Dear colleague,

The two lines you tune your open cavity through in a doped MoSe$_2$ sheet can be modelled as two branches of one exciton dressed by the Fermi sea. This letter derives their energies and the weight of the lower one, and then the polariton splitting that this weight produces.

## 1. Premises and conventions

- The exciton is a rigid particle of mass $M_X$. The electrons have mass $m$ and form a Fermi sea at zero temperature.
- One electron species, of density $n$, interacts with the exciton. Its Fermi energy is $E_F=\hbar^2k_F^2/2m$ with $k_F^2=4\pi n$, hence $n=mE_F/2\pi\hbar^2$.
- The interaction is an attractive contact term of strength $g<0$ with a momentum cutoff, which is sent to infinity at fixed trion binding energy $E_T>0$.
- Energies are counted from the bare exciton at rest plus the undisturbed Fermi sea. The sample area is $A$.

The masses enter through
$$M_T=M_X+m,\quad \mu=\frac{mM_X}{M_T},\quad r=\frac{m}{M_X},\quad \alpha=\frac{M_T}{M_X}=\frac m\mu=1+r .$$

The Hamiltonian is
$$H=\sum_k\frac{\hbar^2k^2}{2M_X}x_k^\dagger x_k+\sum_k\frac{\hbar^2k^2}{2m}e_k^\dagger e_k+\frac gA\sum_{k,k',Q}x^\dagger_{k+Q}x_k\,e^\dagger_{k'-Q}e_{k'} ,$$
with the energy of the filled sea subtracted.

## 2. The single-pair ansatz

The state contains the bare exciton and all terms with one electron-hole pair:
$$|\Psi\rangle=\varphi_0\,x_0^\dagger|FS\rangle+\sum_{k>k_F,\;q<k_F}\varphi_{kq}\,x^\dagger_{q-k}e_k^\dagger e_q|FS\rangle .$$
A pair term has the kinetic energy
$$\Delta_{kq}=\frac{\hbar^2|\mathbf q-\mathbf k|^2}{2M_X}+\frac{\hbar^2(k^2-q^2)}{2m}.$$

Define $\chi_q=g\,(\varphi_0+\sum_k\varphi_{kq})$. Projecting $(H-E)|\Psi\rangle=0$ on the two kinds of state gives
$$E\varphi_0=\frac1A\sum_q\chi_q,\qquad (E-\Delta_{kq})\,\varphi_{kq}=\frac{\chi_q}{A}.$$
Two terms have been dropped from the second equation: the mean-field shift $gn\,\varphi_{kq}$ and the hole scattering $-(g/A)\sum_{q'}\varphi_{kq'}$. Section 3 shows that $g\to0$ as the cutoff grows. Both terms multiply $g$ by a finite quantity, so they vanish. The sum over $k$ in $\chi_q$ grows logarithmically with the cutoff and therefore stays.

Solving for $\varphi_{kq}$ and inserting it into $\chi_q$ gives $\chi_q=T(E,q)\,\varphi_0$ with
$$\frac1{T(E,q)}=\frac1g-\frac1A\sum_{k>k_F}\frac1{E-\Delta_{kq}},\qquad E=\Sigma(E)\equiv\frac1A\sum_{q<k_F}T(E,q).$$

The weight of the bare exciton is $Z=|\varphi_0|^2$ in the normalised state. Since $\varphi_{kq}=\varphi_0T/[A(E-\Delta_{kq})]$, normalisation reads
$$1=|\varphi_0|^2\Big[1+\frac1{A}\sum_qT^2\,\frac1A\sum_k\frac1{(E-\Delta_{kq})^2}\Big].$$
Differentiating $1/T$ shows that the double sum is $-\Sigma'(E)$. Therefore
$$Z=\frac1{1-\Sigma'(E)} .$$

## 3. Eliminating the contact strength

One exciton and one electron in their centre-of-mass frame bind at $-E_T$ when
$$\frac1g=-\frac1A\sum_k\frac1{E_T+\hbar^2k^2/2\mu}.$$
The sum diverges logarithmically with the cutoff, so $g\to0$ from below, as used above.

Without a Fermi sea, the density of states $\mu/2\pi\hbar^2$ per area turns the sums into an integral over the relative kinetic energy $\epsilon$. For $E<0$,
$$\frac1{T(E)}=\frac{\mu}{2\pi\hbar^2}\int_0^\infty\! d\epsilon\Big[\frac1{\epsilon-E}-\frac1{\epsilon+E_T}\Big]
\;\Rightarrow\; T(E)=\frac{2\pi\hbar^2/\mu}{\ln(-E_T/E)} .$$
This vacuum form has its pole at the trion energy. The Fermi sea modifies it at energies of order $E_F$, which is also the scale of the polaron shift. The sum over $k$ must therefore be done with the blocked states removed.

## 4. The scattering function inside the Fermi sea

Use $z=E/E_F$, $t=E_T/E_F$, $u=k^2/k_F^2$, $v=q^2/k_F^2$, and let $\theta$ be the angle between $\mathbf k$ and $\mathbf q$. Then
$$\frac{\Delta_{kq}-E}{E_F}=a-b\cos\theta,\quad a=\alpha u-(1-r)v-z,\quad b=2r\sqrt{uv}.$$
For $z<0$ and $v\le1\le u$ we have $a-b=r(\sqrt u-\sqrt v)^2+u-v-z>0$. The angular average of $1/(a-b\cos\theta)$ is then $1/\sqrt{\mathcal R(u)}$ with $\mathcal R=a^2-b^2$. With $\Lambda$ the cutoff on $u$,
$$\frac1T=\frac m{2\pi\hbar^2}\Big[\int_1^\Lambda\!\frac{du}{\sqrt{\mathcal R(u)}}-\int_0^\Lambda\!\frac{du}{t+\alpha u}\Big].$$

The radicand is the quadratic $\mathcal R=\alpha^2u^2+\beta u+\gamma$, with $\beta=-2\alpha[(1-r)v+z]-4r^2v$ and $\gamma=[(1-r)v+z]^2$. An antiderivative of $1/\sqrt{\mathcal R}$ is
$$\frac1\alpha\ln\!\big(2\alpha\sqrt{\mathcal R}+2\alpha^2u+\beta\big).$$
At the upper limit the argument tends to $4\alpha^2\Lambda$. At $u=1$ it equals $2\alpha W$, where
$$W(z,v)=\alpha-z-\frac{1+r^2}{\alpha}v+\sqrt{\big(\alpha-z-(1-r)v\big)^2-4r^2v}\, .$$
The second integral tends to $\alpha^{-1}\ln(\alpha\Lambda/t)$. The cutoff cancels, and $m/\alpha=\mu$ gives
$$\frac1{T(E,q)}=\frac{\mu}{2\pi\hbar^2}\,\ln\frac{2t}{W(z,v)} .$$

In two dimensions $v$ is uniformly distributed between 0 and 1 over the Fermi sea. Together with $2\pi\hbar^2n/\mu=\alpha E_F$ this yields
$$\boxed{\;\Sigma(E)=\alpha E_F\int_0^1\frac{dv}{\ln[2t/W(z,v)]}\;}$$

## 5. The attractive branch

Let $E_F\ll E_T$, so $t\gg1$, and write $E=-E_T-(y-\alpha)E_F$ with $y$ of order one. Then $z=-t-y+\alpha$. Expanding the square root for large $t$, and using $(1+r^2)/\alpha+(1-r)=2/\alpha$, we find
$$W=2\Big(t+y-\frac v\alpha\Big)+O(1/t),\qquad \ln\frac{2t}{W}=-\frac{y-v/\alpha}{t}+O(1/t^2).$$

The condition $E=\Sigma(E)$ becomes, to leading order,
$$1=\alpha\int_0^1\frac{dv}{y-v/\alpha}=\alpha^2\ln\frac{y}{y-1/\alpha}.$$
For $y>1/\alpha$ the right side falls monotonically from infinity to zero, so there is one solution in that range:
$$y=\frac1{\alpha\,(1-e^{-1/\alpha^2})},\qquad E_{\rm att}\simeq-E_T-(y-\alpha)E_F .$$
Because $1-e^{-s}<s$ for $s>0$, we have $y>\alpha$: the branch lies below $-E_T$ and moves down with doping.

For the weight, differentiate the same leading form of $\Sigma$:
$$-\Sigma'(E_{\rm att})=\alpha t\int_0^1\frac{dv}{(y-v/\alpha)^2}=\frac{\alpha t}{y(y-1/\alpha)} .$$
This is large for $t\gg1$, so $Z\simeq y(y-1/\alpha)/(\alpha t)$. Inserting $y$ gives
$$\boxed{\;Z_{\rm att}\simeq\frac{M_T}{M_X}\frac{E_F}{E_T}\,S^2,\qquad S=\frac{\xi}{\sinh\xi},\quad \xi=\frac{M_X^2}{2M_T^2}\;}$$
Since $M_T>M_X$, we have $0<\xi<1/2$. The power series of $\sinh\xi/\xi$ has positive coefficients, so $S$ decreases with $\xi$, and $S^2$ lies between 0.921 and 1 for every mass ratio. Hence the weight is about $(M_T/M_X)E_F/E_T$.

Using the vacuum $T(E)$ for every $q$ instead would give $\Sigma=\alpha E_F/\ln(-E_T/E)$. Near the pole this leads to the weight $\alpha E_F/E_T$ and a downward shift $\alpha E_F$. The weight thus differs from the full ansatz by the factor $S^2$ alone, whereas the shift is $\alpha E_F$ instead of $(y-\alpha)E_F$.

## 6. The repulsive branch

For $E>0$ take the retarded function, $E\to E+i0$, and continue $W$ from negative $z$ through the upper half-plane. The radicand in $W$ vanishes at real $z$ only, so no branch point is crossed.

At $z=0$ the radicand factorises:
$$W(0,v)=\alpha-\frac{1+r^2}\alpha v+\sqrt{(1-v)\big(\alpha^2-(1-r)^2v\big)} .$$
This decreases from $2\alpha$ at $v=0$ to $2r/\alpha$ at $v=1$, so it stays away from zero. By continuity, $\ln(2/W)$ remains bounded for all $v$ when $|z|$ is small enough, with a bound that does not depend on $t$. With $\ell=\ln(E_T/E_F)$,
$$\Sigma(E)=\alpha E_F\int_0^1\frac{dv}{\ell+\ln(2/W)}=\frac{\alpha E_F}{\ell}\,\big[1+O(1/\ell)\big].$$

The branch is located by $E={\rm Re}\,\Sigma(E)$. For large $\ell$, the difference $E-{\rm Re}\,\Sigma$ is negative at $E=0$ and positive at $E=2\alpha E_F/\ell$, so a zero lies between. This window shrinks to $z=0$ as $\ell$ grows, so the expansion applies there, and
$$\boxed{\;E_{\rm rep}\simeq\frac{M_T}{M_X}\,\frac{E_F}{\ln(E_T/E_F)}\;}$$
The leading term of $\Sigma$ is real. The imaginary part is therefore at most of order $E_F/\ell^2$, smaller than the shift by a factor of order $1/\ell$.

## 7. Coupling to the cavity

Let one cavity mode of energy $E_C$ and zero in-plane momentum couple to $x_0$ with strength $\Omega/2$, where $\Omega$ is the resonant splitting without electrons. Adding the photon amplitude $\varphi_c$ to the ansatz gives
$$(E-E_C)\varphi_c=\frac\Omega2\varphi_0,\qquad (E-\Sigma(E))\varphi_0=\frac\Omega2\varphi_c .$$
Near the attractive branch, $E-\Sigma(E)\simeq(E-E_{\rm att})/Z_{\rm att}$, and therefore
$$(E-E_C)(E-E_{\rm att})=Z_{\rm att}\,\Omega^2/4 .$$
At $E_C=E_{\rm att}$ the two polaritons are split by $\Omega\sqrt{Z_{\rm att}}$. The linearisation presumes that half this splitting is small against $(y-1/\alpha)E_F$, the distance at which the denominators of Section 5 first vanish.

## 8. One case in numbers

Take a model sheet standing in for your MoSe$_2$ monolayer, with assumed masses $m$ = 0.6 and $M_X$ = 1.2 free-electron masses, an assumed trion binding energy $E_T$ = 25 meV and an assumed empty-sheet splitting $\Omega$ = 2 meV. Let the interacting electron species have the density $n$ = 10¹¹ cm$^{-2}$.

| Quantity | Formula | Value |
|---|---|---|
| Mass ratio | $\alpha=M_T/M_X$ | 1.50 |
| Fermi energy | $2\pi\hbar^2n/m$ | 0.798 meV |
| Energy ratio | $E_T/E_F$ | 31.3 |
| Attractive branch | $-E_T-(y-\alpha)E_F$ | −25.3 meV |
| Weight without $S^2$ | $\alpha E_F/E_T$ | 0.0479 |
| Weight | $\alpha S^2E_F/E_T$ | 0.0471 |
| Repulsive branch, leading term | $\alpha E_F/\ln(E_T/E_F)$ | 0.347 meV |
| Polariton splitting | $\Omega\sqrt{Z_{\rm att}}$ | 0.434 meV |

The boxed integral for $\Sigma$ checks the attractive entries at this finite doping. The function $E-\Sigma(E)$ changes sign within $E_F/20$ of the tabulated $E_{\rm att}$. At that tabulated energy, $1/(1-\Sigma')$ is 0.0447, which agrees with the tabulated weight to within a tenth. For the repulsive entry the expansion parameter is $1/\ell$ = 0.290, so that value is a leading-order estimate, with relative corrections of order $1/\ell$.

The leading-order weight $\alpha S^2E_F/E_T$ of the attractive branch is compared with $1/(1-\Sigma')$ from the boxed integral, taken at the leading-order $E_{\rm att}$ for each density. The masses stay at 0.6 and 1.2 free-electron masses and $E_T$ at 25 meV. The two curves merge at low density, and the integral falls increasingly below the straight line as the sheet is doped.

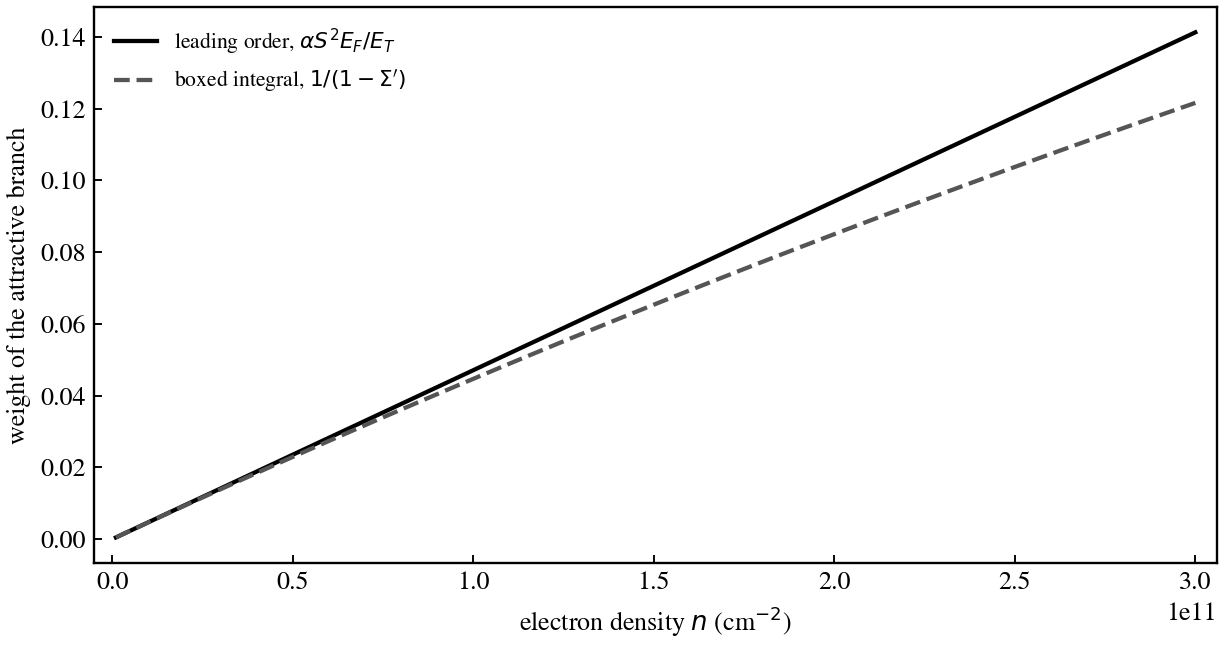

Half the splitting is 0.217 meV, less than a quarter of $(y-1/\alpha)E_F$ = 0.951 meV. In this model, tuning the cavity through the attractive branch therefore opens an anticrossing of 0.434 meV, which grows as $\sqrt n$ as long as the premises $E_F\ll E_T$ and $\Omega\sqrt{Z_{\rm att}}/2\ll(y-1/\alpha)E_F$ hold.